# Which changes speed up the filling of a solder via, and by how much?

**Question**

I want to fill a blind, gold-coated through-silicon via, 50 µm in diameter and 300 µm deep, with molten tin-silver-copper solder. The via is evacuated, so no gas is trapped. The pressure above the solder equals that in the via, so capillarity alone drives the filling.

Suppose I change one thing at a time:

1. double the viscosity;
2. make the wall less wettable;
3. put an extra 100 kPa on the solder;
4. double the depth;
5. make the via narrower at the same depth.

Does each change shorten or lengthen the filling, and by what factor? I expected a narrower via to fill more slowly, because of its larger drag. Is that right?

---

**Answer**

With the liquid values assumed below, halving the diameter of your via shortens the filling, and reducing it to one fifth lengthens it. The reason is a crossover from inertial to viscous motion, which also sets the size of the other responses.

## The filling law

Let $x$ be the filled depth, $v=\dot x$ the mean velocity, $R$ the via radius and $L$ its depth. The liquid has density $\rho$, viscosity $\mu$, surface tension $\gamma$ and contact angle $\theta$, all constant. Gravity is left out. The net driving pressure is

$$P=P_{\rm applied}+\frac{2\gamma\cos\theta}{R}>0,$$

where $P_{\rm applied}$ is the pressure above the solder minus that in the via.

For the wall drag, take the Poiseuille profile $u(r)=2v(1-r^2/R^2)$. Its wall stress is $4\mu v/R$. Acting on the area $2\pi Rx$ and divided by the cross-section $\pi R^2$, it opposes the motion with a pressure $8\mu xv/R^2$.

The column's momentum per cross-section is $\rho xv$. At the mouth, take the incoming momentum flux as $\rho v^2$ and the pressure as $\rho v^2$ below that of the reservoir. These two terms cancel, which leaves

$$\frac{d}{dt}(\rho xv)=P-\frac{8\mu}{R^2}\,xv .$$

With $a=8\mu/(\rho R^2)$ and $xv=0$ at the start,

$$xv=\frac{P}{\rho a}\left(1-e^{-at}\right).$$

Since $xv=\tfrac12\,d(x^2)/dt$, a second integration from $x(0)=0$ gives

$$x^2=\frac{2P}{\rho a}\left[t-\frac{1-e^{-at}}{a}\right].$$

For $at\ll1$ this becomes $x=t\sqrt{P/\rho}$, the inertial law. For $at\gg1$ it becomes $x^2=PR^2t/(4\mu)$, the viscous square-root law. The two limiting laws intersect at $t=2/a$.

## Reasoning: the sign of each response

Let $T$ be the time at which $x=L$, and set $\tau=aT$. Then

$$\tau-1+e^{-\tau}=\Lambda,\qquad \Lambda=\frac{\rho a^2L^2}{2P}=\frac{32\mu^2L^2}{\rho R^4P}.$$

Differentiating gives the logarithmic slope

$$s=\frac{d\ln\tau}{d\ln\Lambda}=\frac{1}{1-e^{-\tau}}-\frac1\tau .$$

Its derivative is $1/\tau^2-1/[4\sinh^2(\tau/2)]$, which is positive because $\sinh y>y$ for $y>0$. So $s$ rises steadily from $1/2$ in the inertial limit to $1$ in the viscous limit. With $T=\tau/a$, the responses follow:

- **Viscosity:** $T$ varies locally as $\mu^{2s-1}$. More viscosity lengthens the filling, and doubling it multiplies $T$ by a factor between 1 and 2.
- **Driving pressure:** $T$ varies as $P^{-s}$. Poorer wetting lowers $P$ and lengthens the filling; applied pressure shortens it.
- **Depth:** $T$ varies as $L^{2s}$. Doubling the depth multiplies $T$ by a factor between 2 and 4.
- **Radius, with capillary drive alone:** $P\propto1/R$ and $a\propto1/R^2$, so $\Lambda\propto R^{-3}$ and $T$ varies as $R^{2-3s}$. The exponent runs from $+1/2$ to $-1$, so the sign depends on the regime.

The last line answers your doubt. Narrowing the via raises both the capillary pressure and the drag. In the inertial limit the pressure gain wins; in the viscous limit the drag wins.

## Calculation: your via

I use a model liquid with assumed values: density 7500 kg/m³, viscosity 2 mPa s, surface tension 0.5 N/m and contact angle 30° on the coated wall. The times below belong to this model.

The driving pressure is 34.6 kPa and $1/a$ is 293 µs. The equation for $\tau$ has the closed solution

$$T=\frac{1+\Lambda+W_0\!\left(-e^{-1-\Lambda}\right)}{a},$$

with $W_0$ the principal branch of the Lambert function. Here $\Lambda$ = 0.114, so $\tau$ = 0.518 and **$T$ = 152 µs**. The limiting laws intersect later, at 586 µs. The slope is $s$ = 0.543, nearer to its inertial limit than to its viscous one.

For less wetting, I raise the assumed contact angle to 60°. The "local estimate" keeps $s$ at its starting value; the last two columns use the full solution. Both factors are relative to the original via.

| Single change | Local estimate of factor | New $T$ (µs) | Full factor |
|---|---:|---:|---:|
| Viscosity doubled | 1.06 | 166 | 1.09 |
| Contact angle raised | 1.35 | 205 | 1.35 |
| Pressure applied | 0.479 | 73.8 | 0.487 |
| Depth doubled | 2.12 | 331 | 2.19 |
| Diameter halved | 0.773 | 127 | 0.836 |
| Diameter cut to one fifth | 0.550 | 178 | 1.17 |

The first five rows have the sign that the local exponents predict. The last row reverses it, because $s$ changes substantially along the way.

## Why narrowing helps, then hurts

The radius response vanishes when $2-3s=0$, or $s=2/3$. This occurs at $\tau_*$ = 2.15, where $\Lambda_*=\tau_*-1+e^{-\tau_*}$ = 1.27. Since $\Lambda\propto R^{-3}$, the radius of fastest filling is

$$R_*=R\left(\frac{\Lambda}{\Lambda_*}\right)^{1/3}.$$

It is a minimum of $T$: above $R_*$ the exponent $2-3s$ is positive, and below it the exponent is negative. For this model the corresponding diameter is 22.4 µm.

Halving your diameter gives 25 µm, still above that optimum, so the time falls throughout the change. At one fifth, 10 µm, the via has passed the optimum, and the increase beyond it outweighs the earlier gain.

The sign change of the exponent $2-3s$ at $R_*$ appears as the minimum of the full solution when $T$ is plotted against the diameter, here for the model liquid with capillary drive alone, a depth of 300 µm and a contact angle of 30°. To the right of the minimum the curve approaches the rising inertial law, and to the left the falling viscous law. The points mark your original via and the two narrower ones, which lie on opposite sides of the minimum.

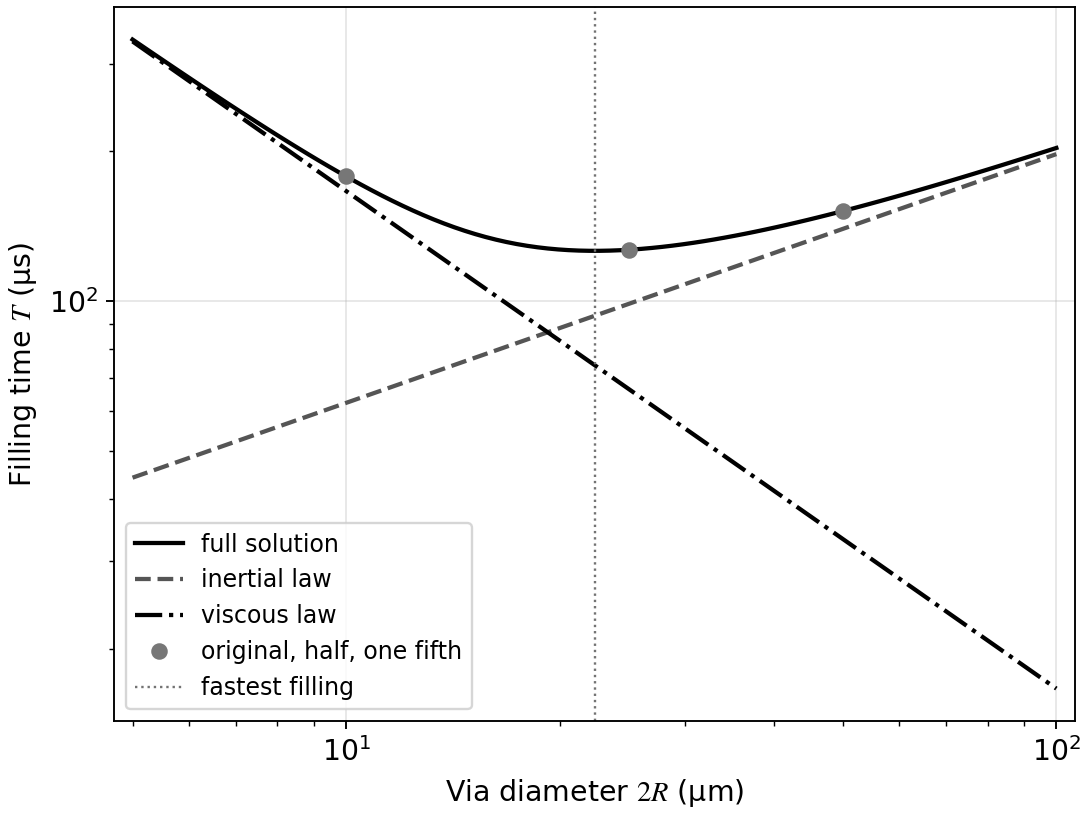

## If the wall stops wetting

A stronger change of wetting can remove the drive altogether. With an assumed contact angle of 120° in the original via, the capillary term is −20 kPa. Without applied pressure, $P<0$, and the momentum equation would make $xv$ negative from the start. An empty via has no liquid to withdraw, so nothing enters.

Filling then requires $P_{\rm applied}>2\gamma|\cos\theta|/R$, which is 20 kPa here. Once this threshold is exceeded, the same filling law applies with the remaining positive $P$.